\section*{Which coefficients are best in a truncated expansion, and when does the error go to zero?}

I treat an HCl molecule as a rigid rotor whose axis points preferentially along $z$, and I expand its wave function in spherical harmonics. I can keep finitely many terms. Should I use the overlaps $\langle Y_{JM}|\psi\rangle$ as coefficients, or should I readjust them to make up for the terms I drop? Can I find the error without computing the dropped terms? And what does the formula $\sum_n|e_n\rangle\langle e_n|=1$ add, given that my functions are orthonormal already?

\section*{Answer}

Keep the overlaps. The squared error is then the squared norm of the state minus the sum of the squared moduli of the overlaps you kept, and the formula you quote says that this error tends to zero for every state. Problems 1 to 5 prove this in a general Hilbert space, and Problems 6 to 8 apply it to the rotor.

\textbf{Conventions.} Let $\mathcal H$ be a complex Hilbert space, so that every Cauchy sequence in it converges. The inner product $\langle\phi|\psi\rangle$ is linear in the ket and antilinear in the bra, and $\|\psi\|^2=\langle\psi|\psi\rangle$. The Cauchy--Schwarz inequality $|\langle\phi|\psi\rangle|\le\|\phi\|\,\|\psi\|$ makes the inner product continuous in each argument. The norm $\|Q\|$ of an operator is the supremum of $\|Q\psi\|$ over unit vectors $\psi$.

We are given an infinite sequence $e_1,e_2,\dots$ and a vector $\psi$, with
\begin{equation}
\langle e_m|e_n\rangle=\delta_{mn},\qquad a_n=\langle e_n|\psi\rangle .
\label{eq:ortho}
\end{equation}
The sequence is not assumed to span $\mathcal H$, and $\psi$ need not be normalized unless this is stated. The span of the first $N$ vectors is called $V_N$.

\subsection*{Problem 1. The best coefficients}

For fixed $N$, find the complex numbers $c_1,\dots,c_N$ that minimize
\begin{equation}
D(c)=\Big\|\psi-\sum_{n=1}^N c_ne_n\Big\|^2 ,
\end{equation}
and find the minimum.

\textbf{Solution.} Multiply out the inner product. By \eqref{eq:ortho} the double sum over $c_m^*c_n\langle e_m|e_n\rangle$ reduces to its diagonal terms, so
\begin{equation}
D(c)=\langle\psi|\psi\rangle-\sum_{n=1}^N\big(c_n^*a_n+c_na_n^*\big)+\sum_{n=1}^N|c_n|^2 .
\end{equation}
Complete the square in each term with $|c_n-a_n|^2=|c_n|^2-c_n^*a_n-c_na_n^*+|a_n|^2$:
\begin{equation}
D(c)=\langle\psi|\psi\rangle-\sum_{n=1}^N|a_n|^2+\sum_{n=1}^N|c_n-a_n|^2 .
\label{eq:square}
\end{equation}
The first two terms do not contain the $c_n$. The last sum is nonnegative and vanishes if and only if $c_n=a_n$ for every $n\le N$. The minimizer is therefore unique, and the least squared error is
\begin{equation}
\Delta_N=\langle\psi|\psi\rangle-\sum_{n=1}^N|a_n|^2,
\qquad\text{reached at } c_n=\langle e_n|\psi\rangle .
\label{eq:best}
\end{equation}
The best value of $c_n$ does not depend on $N$, so adding a term leaves the earlier coefficients unchanged. Any readjustment raises the squared error by the last sum in \eqref{eq:square}. Moreover, \eqref{eq:best} gives the error from the norm and the retained coefficients, with no reference to the dropped ones.

\subsection*{Problem 2. Bessel's inequality}

Show that $\sum_n|a_n|^2$ converges and cannot exceed $\langle\psi|\psi\rangle$. Express the best approximation and its error through the operator
\begin{equation}
\Pi_N=\sum_{n=1}^N|e_n\rangle\langle e_n| .
\end{equation}

\textbf{Solution.} Since $\Delta_N$ is a squared norm, it is nonnegative. By \eqref{eq:best} the partial sums of $|a_n|^2$ are then bounded by $\langle\psi|\psi\rangle$. They are also nondecreasing, so they converge, and
\begin{equation}
\sum_{n=1}^N|a_n|^2\le\sum_{n=1}^\infty|a_n|^2\le\langle\psi|\psi\rangle .
\label{eq:bessel}
\end{equation}
This is Bessel's inequality. It implies $a_n\to0$. The errors form a nonincreasing sequence, because $\Delta_N-\Delta_{N+1}=|a_{N+1}|^2$.

Each term of $\Pi_N$ is Hermitian, and orthonormality gives
\begin{equation}
\Pi_N^2=\sum_{m,n=1}^N|e_m\rangle\langle e_m|e_n\rangle\langle e_n|=\Pi_N .
\end{equation}
Thus $\Pi_N$ is the orthogonal projector onto $V_N$. The best approximation is $\Pi_N\psi=\sum_{n\le N}a_ne_n$, and
\begin{equation}
\Delta_N=\|\psi-\Pi_N\psi\|^2=\langle\psi|(1-\Pi_N)|\psi\rangle .
\label{eq:proj}
\end{equation}
For $m\le N$ we have $\langle e_m|\psi-\Pi_N\psi\rangle=a_m-a_m=0$. The dropped part is orthogonal to every vector of $V_N$, which is why no change of the retained coefficients can make up for it. By \eqref{eq:proj}, $\Delta_N=0$ if and only if $\psi$ lies in $V_N$.

\subsection*{Problem 3. What the series converges to}

Show that $\Pi_N\psi$ converges in norm for every $\psi$. Must the limit be $\psi$?

\textbf{Solution.} For $N'>N$, orthonormality gives
\begin{equation}
\|\Pi_{N'}\psi-\Pi_N\psi\|^2=\sum_{n=N+1}^{N'}|a_n|^2 .
\end{equation}
The right side is bounded by the tail of the convergent series in \eqref{eq:bessel}, so it tends to zero as $N\to\infty$. The vectors $\Pi_N\psi$ form a Cauchy sequence and have a limit in $\mathcal H$, which we call $\Pi\psi$.

Define the remainder $r=\psi-\Pi\psi$. For fixed $m$, the overlap $\langle e_m|\Pi_N\psi\rangle$ equals $a_m$ as soon as $N\ge m$. Continuity of the inner product and of the norm then gives
\begin{equation}
\langle e_m|r\rangle=0\quad\text{for all }m,\qquad \lim_{N\to\infty}\Delta_N=\|r\|^2 .
\label{eq:rest}
\end{equation}
The remainder need not vanish. Remove $e_1$ from the sequence and expand $\psi=e_1$ in the vectors $e_2,e_3,\dots$, which are still orthonormal. Every overlap is zero, the series converges to the zero vector, and the squared error stays at $1$. Orthonormality thus guarantees convergence, but a further condition is needed to make the limit equal to $\psi$.

\subsection*{Problem 4. Completeness and Parseval's relation}

Prove that the following four statements are equivalent.

\begin{enumerate}
\item[(a)] $\Delta_N\to0$ for every $\psi$ in $\mathcal H$.
\item[(b)] The closure relation
\begin{equation}
\sum_{n=1}^\infty|e_n\rangle\langle e_n|=1
\label{eq:closure}
\end{equation}
holds in the strong sense, meaning that $\|\Pi_N\psi-\psi\|\to0$ for each $\psi$.
\item[(c)] Parseval's relation holds for all $\phi$ and $\psi$:
\begin{equation}
\langle\phi|\psi\rangle=\sum_{n=1}^\infty\langle\phi|e_n\rangle\langle e_n|\psi\rangle .
\label{eq:parseval}
\end{equation}
\item[(d)] Every vector orthogonal to all the $e_n$ is zero.
\end{enumerate}

Then decide whether \eqref{eq:closure} can hold in the operator norm.

\textbf{Solution.} Statements (a) and (b) are equivalent by \eqref{eq:proj}.

To go from (b) to (c), note that the $N$th partial sum in \eqref{eq:parseval} is $\langle\phi|\Pi_N\psi\rangle$. The Cauchy--Schwarz inequality gives
\begin{equation}
\big|\langle\phi|\psi\rangle-\langle\phi|\Pi_N\psi\rangle\big|\le\|\phi\|\,\|\psi-\Pi_N\psi\|\to0 .
\end{equation}

To go from (c) to (d), set $\phi=\psi$:
\begin{equation}
\langle\psi|\psi\rangle=\sum_{n=1}^\infty|a_n|^2 .
\label{eq:norm}
\end{equation}
If all the $a_n$ vanish, the norm vanishes and $\psi=0$.

To go from (d) to (a), use \eqref{eq:rest}. The remainder $r$ is orthogonal to every $e_n$, so it is zero, and $\Delta_N\to0$. This closes the chain. A sequence with these properties is called \emph{complete}. By \eqref{eq:best} and (a), it is complete if and only if Bessel's inequality for the infinite sum is an equality for every vector.

For the last part, \eqref{eq:best} and \eqref{eq:proj} give $\|(1-\Pi_N)\psi\|\le\|\psi\|$, and $\psi=e_{N+1}$ attains this bound. Hence
\begin{equation}
\|1-\Pi_N\|=1\qquad\text{for every }N .
\end{equation}
The sum \eqref{eq:closure} does not converge in the operator norm. For a complete sequence each state can be approximated as closely as desired, but the number of terms required depends on the state.

\subsection*{Problem 5. What the error means for measurements}

Let $\|\psi\|=1$ and $\Delta_N<1$. Find a normalized state in $V_N$ with the largest squared overlap with $\psi$. Bound the error made when this state replaces $\psi$ in the expectation value of a bounded Hermitian operator $Q$.

\textbf{Solution.} By the Born rule and \eqref{eq:proj}, $\Delta_N$ is the probability that a measurement of $\Pi_N$ gives $0$, and $\|\Pi_N\psi\|^2=1-\Delta_N$ is the probability that it gives $1$. For a unit vector $\phi$ in $V_N$,
\begin{equation}
|\langle\phi|\psi\rangle|^2=|\langle\phi|\Pi_N\psi\rangle|^2\le1-\Delta_N .
\end{equation}
Equality holds when $\phi$ is parallel to $\Pi_N\psi$. Up to a phase, the best normalized state is therefore
\begin{equation}
\chi=\frac{\Pi_N\psi}{\sqrt{1-\Delta_N}} .
\label{eq:chi}
\end{equation}
If $\Delta_N=0$, then $\chi=\psi$ and no error is made. Otherwise write $\psi=\sqrt{1-\Delta_N}\,\chi+\sqrt{\Delta_N}\,\eta$, where $\eta$ is a unit vector orthogonal to $V_N$. The operator $G=|\psi\rangle\langle\psi|-|\chi\rangle\langle\chi|$ vanishes on vectors orthogonal to both $\chi$ and $\eta$. In the basis $(\chi,\eta)$ its matrix is
\begin{equation}
G=\begin{pmatrix}-\Delta_N&\sqrt{\Delta_N(1-\Delta_N)}\\ \sqrt{\Delta_N(1-\Delta_N)}&\Delta_N\end{pmatrix}.
\end{equation}
The trace is zero and the determinant is $-\Delta_N$, so the eigenvalues are $\pm\sqrt{\Delta_N}$. With normalized eigenvectors $v_\pm$, the difference of the two expectation values is
\begin{equation}
\mathrm{tr}(QG)=\sqrt{\Delta_N}\,\big(\langle v_+|Q|v_+\rangle-\langle v_-|Q|v_-\rangle\big).
\end{equation}
Each term in the bracket has modulus at most $\|Q\|$, and therefore
\begin{equation}
\big|\langle\psi|Q|\psi\rangle-\langle\chi|Q|\chi\rangle\big|\le2\|Q\|\sqrt{\Delta_N} .
\label{eq:obs}
\end{equation}

\subsection*{Problem 6. The rotor basis is complete}

Model HCl as a rigid linear rotor without spin or vibration. Its axis has polar angles $(\theta,\varphi)$, and $\mathcal H$ is the space of square-integrable functions on the unit sphere, with measure $d\Omega=\sin\theta\,d\theta\,d\varphi$. The free Hamiltonian is $H=B\mathbf L^2/\hbar^2$, where $\mathbf L$ is the angular momentum and $B>0$ is an energy. Its orthonormal eigenfunctions are the spherical harmonics $Y_{JM}$, with $J=0,1,\dots$ and $M=-J,\dots,J$, and its eigenvalues are $BJ(J+1)$. Show that these functions satisfy the closure relation.

\textbf{Solution.} Order the harmonics by increasing $J$. Keeping all $J\le K$ means keeping $N=(K+1)^2$ functions; write $\epsilon_K$ for the corresponding $\Delta_N$.

We use three known theorems. Continuous functions are dense in $\mathcal H$. By the Stone--Weierstrass theorem, a continuous function on the sphere can be approximated uniformly by polynomials in the Cartesian components of the unit vector. Finally, such a polynomial of degree at most $K$ is, on the sphere, a linear combination of the $Y_{JM}$ with $J\le K$.

Given $\psi$ and $\delta>0$, choose a continuous $f$ with $\|\psi-f\|<\delta/2$. Then choose a polynomial $p$ with $|f-p|<\delta/(2\sqrt{4\pi})$ everywhere. The sphere has area $4\pi$, so $\|f-p\|<\delta/2$, and the triangle inequality gives $\|\psi-p\|<\delta$. Once $K$ reaches the degree of $p$, this polynomial is one of the competitors in Problem 1, so
\begin{equation}
\epsilon_K\le\|\psi-p\|^2<\delta^2 .
\end{equation}
Since $\delta$ is arbitrary and $\Delta_N$ is nonincreasing, statement (a) of Problem 4 holds. Hence, in the strong sense,
\begin{equation}
\sum_{J=0}^\infty\sum_{M=-J}^J|Y_{JM}\rangle\langle Y_{JM}|=1 .
\end{equation}

\subsection*{Problem 7. Expanding an oriented state}

Take as the model's oriented state
\begin{equation}
\psi(\theta,\varphi)=A\,e^{\kappa\cos\theta},\qquad \kappa>0,\quad A>0 .
\end{equation}
Normalize it, and find its orientation $\langle\cos\theta\rangle$, its expansion coefficients and the error $\epsilon_K$. What error remains if all harmonics of even $J$ are kept and those of odd $J$ are omitted?

\textbf{Solution.} Put $u=\cos\theta$. The norm is $\|\psi\|^2=2\pi A^2\int_{-1}^1e^{2\kappa u}\,du=2\pi A^2\sinh(2\kappa)/\kappa$. Setting this to $1$ and integrating $u\,e^{2\kappa u}$ by parts gives
\begin{equation}
A^2=\frac{\kappa}{2\pi\sinh2\kappa},\qquad
\langle\cos\theta\rangle=\coth2\kappa-\frac1{2\kappa} .
\label{eq:orient}
\end{equation}
The state does not depend on $\varphi$, so its overlaps with $M\ne0$ vanish. For $M=0$ we use $Y_{J0}=\sqrt{(2J+1)/4\pi}\,P_J(u)$, with Legendre polynomials normalized by $P_J(1)=1$. Then
\begin{equation}
a_J=\langle Y_{J0}|\psi\rangle=A\sqrt{4\pi(2J+1)}\;i_J(\kappa),\qquad
i_J(\kappa)=\frac12\int_{-1}^1e^{\kappa u}P_J(u)\,du .
\label{eq:coef}
\end{equation}
This integral is the modified spherical Bessel function $i_J(\kappa)=\sqrt{\pi/2\kappa}\,I_{J+1/2}(\kappa)$. Direct integration gives its first two members. For $J\ge1$, insert $(2J+1)P_J=P_{J+1}'-P_{J-1}'$ and integrate by parts; the boundary terms vanish because $P_{J+1}=P_{J-1}$ at $u=\pm1$. The results are
\begin{equation}
i_0=\frac{\sinh\kappa}{\kappa},\qquad
i_1=\frac{\kappa\cosh\kappa-\sinh\kappa}{\kappa^2},\qquad
i_{J+1}=i_{J-1}-\frac{2J+1}{\kappa}\,i_J .
\end{equation}
The probability of measuring the energy $BJ(J+1)$ is $w_J=|a_J|^2$. With \eqref{eq:best},
\begin{equation}
w_J=\frac{2\kappa}{\sinh2\kappa}\,(2J+1)\,i_J(\kappa)^2,\qquad
\epsilon_K=1-\sum_{J=0}^Kw_J .
\label{eq:weights}
\end{equation}
By Problem 6, Parseval's relation \eqref{eq:norm} applies. The probabilities add up to $1$, which is the sum rule
\begin{equation}
\sum_{J=0}^\infty(2J+1)\,i_J(\kappa)^2=\frac{\sinh2\kappa}{2\kappa} .
\end{equation}
Thus $\epsilon_K$ is the probability of finding $J>K$.

For the last part, split $\psi=A\cosh\kappa u+A\sinh\kappa u$. Since $P_J(-u)=(-1)^JP_J(u)$, the first term carries all the even-$J$ coefficients and the second all the odd-$J$ ones. The even-$J$ series therefore converges to $A\cosh\kappa u$. The remainder of Problem 3 is $r=A\sinh\kappa u$, with
\begin{equation}
\|r\|^2=2\pi A^2\int_{-1}^1\sinh^2\kappa u\,du=\frac12-\frac{\kappa}{\sinh2\kappa} .
\label{eq:even}
\end{equation}
This is positive because $\sinh2\kappa>2\kappa$. The even harmonics are an infinite orthonormal set for which Bessel's inequality is strict on this state.

\subsection*{Problem 8. Numbers for the model HCl rotor}

Take the assumed value $\kappa=2$; the numbers below belong to this model state. Find the smallest cutoff $K$ with $\epsilon_K<0.001$, and the orientation of the normalized truncated state. Then compare the best approximation at $K=2$ with the second-order Taylor polynomial of $\psi$ in $u$, and the chosen cutoff with the full even-$J$ series.

\textbf{Solution.} Equation \eqref{eq:orient} gives $\langle\cos\theta\rangle=0.7507$. For the truncated state \eqref{eq:chi}, use the recurrence $(2J+1)uP_J=(J+1)P_{J+1}+JP_{J-1}$. It shows that $\cos\theta$ connects neighbouring values of $J$, with
\begin{equation}
\langle Y_{J+1,0}|\cos\theta|Y_{J0}\rangle=\frac{J+1}{\sqrt{(2J+1)(2J+3)}} .
\end{equation}
Each neighbouring pair contributes twice. Inserting \eqref{eq:coef} cancels the square roots and leaves
\begin{equation}
\langle\cos\theta\rangle_K=\frac{4\kappa}{(1-\epsilon_K)\sinh2\kappa}\sum_{J=0}^{K-1}(J+1)\,i_J(\kappa)\,i_{J+1}(\kappa),
\end{equation}
where the sum is empty for $K=0$. Together with \eqref{eq:weights} this gives the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$K$ & $w_K$ & $\epsilon_K$ & $\langle\cos\theta\rangle_K$\\
\hline
0 & 0.482014 & 0.517986 & 0\\
1 & 0.417482 & 0.100504 & 0.5759\\
2 & 0.090731 & 0.009772 & 0.7261\\
3 & 0.009210 & 0.000563 & 0.7487\\
4 & 0.000541 & 0.000021 & 0.7506\\
\hline
\end{tabular}
\end{center}

The smallest cutoff that meets the tolerance is $K=3$, with four nonzero coefficients. By Problem 1, no choice of coefficients at $K=2$ can meet it. Since $|\cos\theta|\le1$, the bound \eqref{eq:obs} limits the error in the orientation at $K=3$ to $2\sqrt{\epsilon_3}=0.0474$. The actual difference is 0.0019, within that bound.

For the Taylor polynomial, $u^2=(2P_2+1)/3$ gives
\begin{equation}
A\Big(1+\kappa u+\frac{\kappa^2u^2}{2}\Big)=A\Big[\Big(1+\frac{\kappa^2}{6}\Big)P_0+\kappa P_1+\frac{\kappa^2}{3}P_2\Big].
\end{equation}
It lies in the span of the harmonics with $J\le2$, and its coefficients on the $Y_{J0}$ are
\begin{equation}
c_0=A\sqrt{4\pi}\,\Big(1+\frac{\kappa^2}{6}\Big),\qquad
c_1=A\sqrt{\frac{4\pi}{3}}\,\kappa,\qquad
c_2=A\sqrt{\frac{4\pi}{5}}\,\frac{\kappa^2}{3} .
\end{equation}
Their values are 0.6381, 0.4421 and 0.2283, while the overlaps are 0.6943, 0.6461 and 0.3012. By \eqref{eq:square}, the squared error of the Taylor polynomial is
\begin{equation}
D(c)=\epsilon_2+\sum_{J=0}^2|c_J-a_J|^2=0.00977+0.05011=0.05989 .
\end{equation}
This is 6.13 times the squared error that the overlaps give with the same three functions.

Finally, \eqref{eq:even} shows that the infinitely many even harmonics leave a squared error of at least 0.4267, whatever coefficients they are given. The four harmonics $Y_{00}$, $Y_{10}$, $Y_{20}$ and $Y_{30}$, taken with the overlaps as coefficients, leave 0.000563, and in the complete basis the squared error of the oriented rotor state tends to zero as $K\to\infty$.

The comparison of the overlaps with the Taylor coefficients and with the even-$J$ series extends to other values of $\kappa$, and the figure shows the squared errors for the normalized state, with the assumed $\kappa=2$ and the tolerance 0.001 marked. The Taylor curve lies above $\epsilon_2$ throughout, as \eqref{eq:square} requires, and the even harmonics leave the large remainder \eqref{eq:even}, which approaches $1/2$. Each step from $K=2$ to $K=4$ lowers $\epsilon_K$, but these errors grow with $\kappa$, so a more sharply oriented state needs more terms to meet the same tolerance.

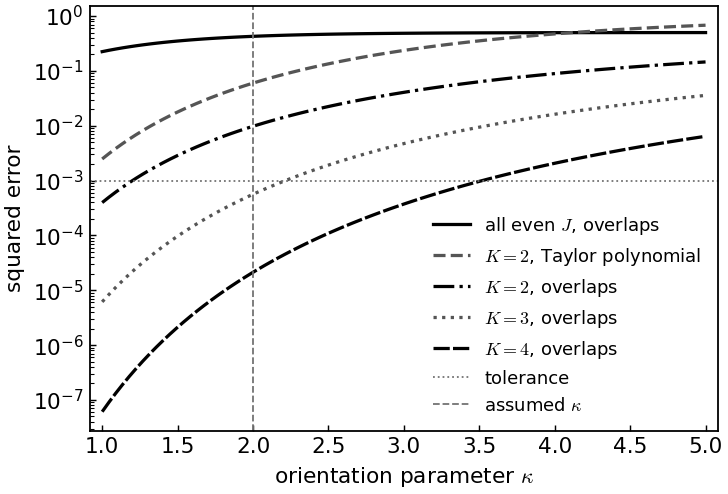

